CPMG AS A SPECTROMETER AND THE PULSE-NUMBER SCALING OF T₂

1. Model and conventions

Model system: one bound electron spin in a doped semiconductor beneath a gate oxide. Fluctuating spins at the oxide interface shift its precession frequency by ξ(t).

Rotating frame, pure dephasing:
H = (ħ/2) ξ(t) σ_z.

ξ is a classical, stationary, Gaussian process with zero mean, in angular frequency units.
C(s) = ⟨ξ(u+s) ξ(u)⟩.
S(ω) = ∫ C(s) e^{iωs} ds, all s. S is two-sided and even.

Carr–Purcell–Meiboom–Gill (CPMG) sequence: instantaneous, perfect π pulses about x at times τ/2, 3τ/2, …, (N−½)τ. N is even and the total time is t = Nτ.

Each pulse reverses σ_z. In the toggling frame ξ is multiplied by
y(u) = sign cos(πu/τ),
a square wave of period 2τ. The accumulated phase is φ = ∫₀ᵗ y(u) ξ(u) du. It is Gaussian, so the coherence is multiplied by
⟨e^{−iφ}⟩ = e^{−χ}, χ = ⟨φ²⟩/2.
T₂ is defined by χ(T₂) = 1.

Notation: "odd k" means k = 1, 3, 5, …
Λ(s) = Σ_{odd k} k^{−s} = (1 − 2^{−s}) ζ(s), for s > 1.

2. Result

(1) Harmonic law, N → ∞ at fixed τ:
χ/t → Γ(τ) = (4/π²) Σ_{odd k} S(kπ/τ)/k².

(2) Inversion, with D(ω) = (π²/4) Γ(π/ω) and μ the Möbius function:
S(ω) = Σ_{odd m} μ(m) D(mω)/m².

(3) Scaling, for S(ω) = S_r (ω_r/|ω|)^α at large N:
χ ≈ κ S_r ω_r^α t^{α+1}/N^α, κ = 4Λ(α+2)/π^{α+2},
T₂ ≈ (κ S_r ω_r^α)^{−1/(α+1)} N^{α/(α+1)}.

Check with white noise, S = S₀: Σ_{odd k} 1/k² = π²/8, so χ = S₀t/2, independent of N.

3. Route A: frequency domain, filter function

Step A1. Filter form.
Let Y(ω) = ∫₀ᵗ y(u) e^{iωu} du. Insert C(s) = ∫ S(ω) e^{−iωs} dω/2π into ⟨φ²⟩:
χ = (1/4π) ∫ S(ω) |Y(ω)|² dω, all ω.
If ∫S dω diverges, χ is taken as the limit of spectra cut off at low and high frequency. The integrand is nonnegative, so widening the band gives this same integral.

Step A2. One period.
Let Y₁ be the integral over 0 < u < 2τ, and a = e^{iωτ/2}. The signs +, −, + on the three pieces give
iω Y₁ = a⁴ − 2a³ + 2a − 1 = (a² − 1)(a − 1)².
Hence
|Y₁|² = 64 sin²(ωτ/2) sin⁴(ωτ/4)/ω².

Step A3. M = N/2 periods.
The geometric sum of phase factors e^{2iωτm}, m = 0 … M−1, gives
|Y|² = |Y₁|² sin²(Mωτ)/sin²(ωτ).
Define F_M(x) = sin²(Mx)/(M sin²x), the Fejér kernel. It has period π and integral π over each period.

Step A4. Fold the frequency axis.
Let g(ω) = S(ω)|Y₁(ω)|² and G(x) = Σ_n g((x+nπ)/τ), all integers n. With t = 2Mτ and x = ωτ,
χ/t = (1/8πτ²) ∫ G(x) F_M(x) dx, from −π/2 to π/2.

Premises on S: continuous for ω ≠ 0, bounded on |ω| ≥ ω₁ for every ω₁ > 0, and ω⁴S(ω) → 0 as ω → 0.
Near ω = 0, |Y₁|² ≈ ω⁴τ⁶/16, so g is continuous there with g(0) = 0. Since |Y₁|² ≤ 64/ω², the sum for G converges uniformly, so G is continuous. Fejér's theorem then gives
χ/t → G(0)/(8τ²).

Step A5. Read off the harmonics.
At ω = nπ/τ:
n even: |Y₁|² = 0.
n odd: sin² = 1 and sin⁴ = 1/4, so |Y₁|² = 16τ²/(π²n²).
Positive and negative odd n contribute equally:
χ/t → (1/8τ²) · 2 · (16τ²/π²) Σ_{odd k} S(kπ/τ)/k² = (4/π²) Σ_{odd k} S(kπ/τ)/k².
This is (1).

Step A6. Invert by Möbius.
μ(1) = 1; μ(m) = (−1)^r if m is a product of r distinct primes; μ(m) = 0 if a squared prime divides m.
By (1), D(ω) = Σ_{odd k} S(kω)/k². Then
Σ_{odd m} μ(m) D(mω)/m² = Σ_{odd n} [S(nω)/n²] Σ_{m|n} μ(m), with n = km.
The inner sum is 1 for n = 1 and 0 otherwise, so S(ω) remains. The reordering is allowed: S is bounded above ω, and Σ d(n)/n² converges, where d(n) is the number of divisors of n.
First terms:
S(ω) = D(ω) − D(3ω)/3² − D(5ω)/5² − D(7ω)/7² − …
D(mω) is obtained from a decay with pulse spacing τ/m, where τ = π/ω.

Step A7. Power law, 0 < α < 4.
The premises of A4 hold. Put ω = v/τ in A1. For each even N,
χ = S_r ω_r^α τ^{α+1} h_N,
where h_N depends on N and α alone. By (1) at unit spacing, h_N/N → (4/π²) π^{−α} Λ(α+2) = κ.
With τ = t/N this is the first line of (3).

Setting χ = 1 fixes τ, and T₂ = Nτ:
T₂ = N (S_r ω_r^α h_N)^{−1/(α+1)}.
Therefore
T₂/N^{α/(α+1)} → (κ S_r ω_r^α)^{−1/(α+1)}.
The limit includes the change of τ with N at χ = 1.

4. Route B: time domain, correlation function

Step B1. Long-time rate.
Write ⟨φ²⟩ as a double time integral and collect equal lags:
⟨φ²⟩ = ∫ C(s) r_t(s) ds, from −t to t,
r_t(s) = ∫ y(u) y(u+|s|) du, from 0 to t−|s|.
Premise: ∫|C(s)| ds is finite. Since |r_t|/t ≤ 1 and r_t(s)/t → R(s), the period average of y(u)y(u+s), dominated convergence gives
χ/t → Γ(τ) = ½ ∫ C(s) R(s) ds, all s.

Step B2. The lag kernel.
Take 0 ≤ s ≤ τ. The interval from u to u+s contains a sign change for a fraction s/τ of all u. Those u contribute −1, the others +1:
R(s) = 1 − 2s/τ.
Further, R(−s) = R(s) and R(s+τ) = −R(s). R is a triangular wave of period 2τ.

Step B3. Harmonics.
R is even and antiperiodic in τ, so its cosine series has odd k alone. The coefficients are
(2/τ) ∫₀^τ (1 − 2s/τ) cos(kπs/τ) ds = 8/(π²k²).
The series converges absolutely, so it may be integrated against C term by term. Each term gives ∫ C(s) cos(kπs/τ) ds = S(kπ/τ). Thus
Γ(τ) = ½ · (8/π²) Σ_{odd k} S(kπ/τ)/k²,
which is (1).

Step B4. Invert by a sieve.
Start with E = D, a sum over all odd k. For p = 3, 5, 7, 11, … (odd primes in order) replace
E(ω) → E(ω) − E(pω)/p².
The subtracted sum contains exactly the remaining terms whose k is divisible by p. After prime p there remain k = 1 and some k > p. Since |S| ≤ ∫|C| ds,
|E(ω) − S(ω)| ≤ ∫|C| ds · Σ_{k>p} 1/k² < (1/p) ∫|C| ds → 0.
Multiplying out the factors gives each product m of distinct odd primes the coefficient μ(m)/m², which is (2).

Step B5. Power law from a spread of relaxation rates, 0 < α < 2.
Let
C(s) = B ∫ γ^{−α} e^{−γ|s|} dγ, from γ₁ to γ₂.
For finite positive γ₁, γ₂ this C satisfies B1. After the long-time limit let γ₁ → 0 and γ₂ → ∞. The spectrum becomes
S(ω) = B ∫₀^∞ 2γ^{1−α}/(γ²+ω²) dγ = πB |ω|^{−α}/sin(πα/2).
Hence B = S_r ω_r^α sin(πα/2)/π.

One rate γ with unit variance contributes, by B2,
∫₀^∞ e^{−γs} R(s) ds = 1/γ − 2 tanh(γτ/2)/(γ²τ).
Sum over rates, with x = γτ:
Γ(τ) = B τ^α J, J = ∫₀^∞ x^{−α−1} [1 − (2/x) tanh(x/2)] dx.
The bracket behaves as x²/12 at small x and tends to 1 at large x, so J converges for 0 < α < 2. The power τ^α has come from the change of variable alone.

Step B6. The constant.
Apply B3 to one rate, whose spectrum is 2γ/(γ²+ω²):
1 − (2/x) tanh(x/2) = (8/π²) Σ_{odd k} x²/[k²(x²+k²π²)].
Integrate term by term, using
∫₀^∞ x^{1−α}/(x²+k²π²) dx = (kπ)^{−α} π/[2 sin(πα/2)].
Then J = 4Λ(α+2)/[π^{α+1} sin(πα/2)], and
Γ(τ) = κ S_r ω_r^α τ^α.

With τ = t/N, χ = Γt = κ S_r ω_r^α t^{α+1}/N^α. Setting Γ(T₂/N) T₂ = 1 gives T₂ as in (3).

5. Numbers for the model spin

Assumed parameters: α = 1.5, S_r = 1000 1/s at ω_r = 10⁶ rad/s. The values below come from the large-N law (3).

N = 64: T₂ = 0.542 ms, first harmonic 1/(2τ) = 59.0 kHz at t = T₂.
N = 512: T₂ = 1.89 ms, first harmonic 136 kHz at t = T₂.

Ratio of the two T₂: 3.48. Exponent α/(α+1) = 0.600.
Share of k = 1 in χ: 1/Λ(α+2) = 0.974.

More pulses lengthen T₂ and also raise the frequency sampled at T₂: N/T₂ grows as N^{1/(α+1)}.
If β is the slope of ln T₂ against ln N, the spectral exponent follows as α = β/(1−β).

The lines grow steeper as α increases, each with slope α/(α+1). They show T₂ from the large-N law (3) against the pulse number N on logarithmic axes, for three values of α with S_r = 1000 1/s and ω_r = 10⁶ rad/s held fixed.

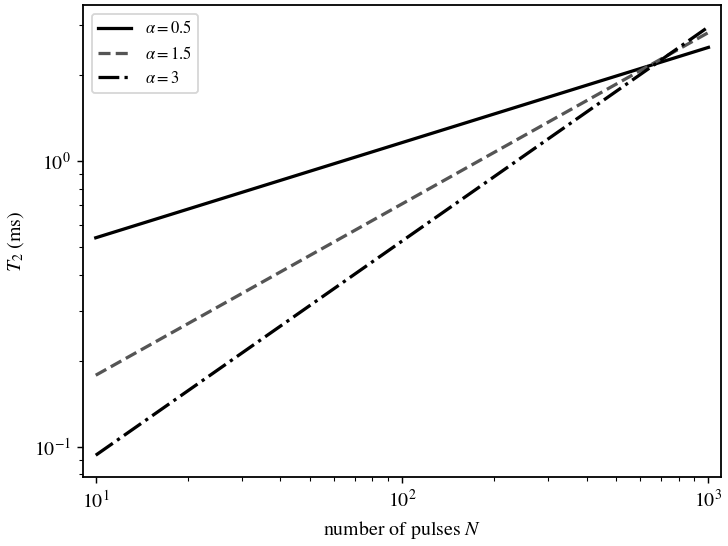

6. What each route assumes

Both routes:
– pure dephasing by classical, stationary, Gaussian noise;
– instantaneous, perfect π pulses, equally spaced, with N even;
– N → ∞ at fixed τ for the harmonic law;
– for the inversion, Γ known at the spacings τ/m for all odd m with μ(m) ≠ 0.

Route A:
– S continuous away from ω = 0, bounded away from ω = 0, and ω⁴S → 0 at ω = 0;
– no integrable correlation function is needed;
– a power law over all frequencies with 0 < α < 4;
– T₂ is defined by the full χ at each N, and its scaling is a limit theorem.

Route B:
– an absolutely integrable C for the harmonic law and the sieve;
– for the scaling, a spread of exponential correlations with weight γ^{−α} and 0 < α < 2, with the rate limits removed after the long-time limit;
– T₂ is defined by the long-time rate, Γ(T₂/N) T₂ = 1.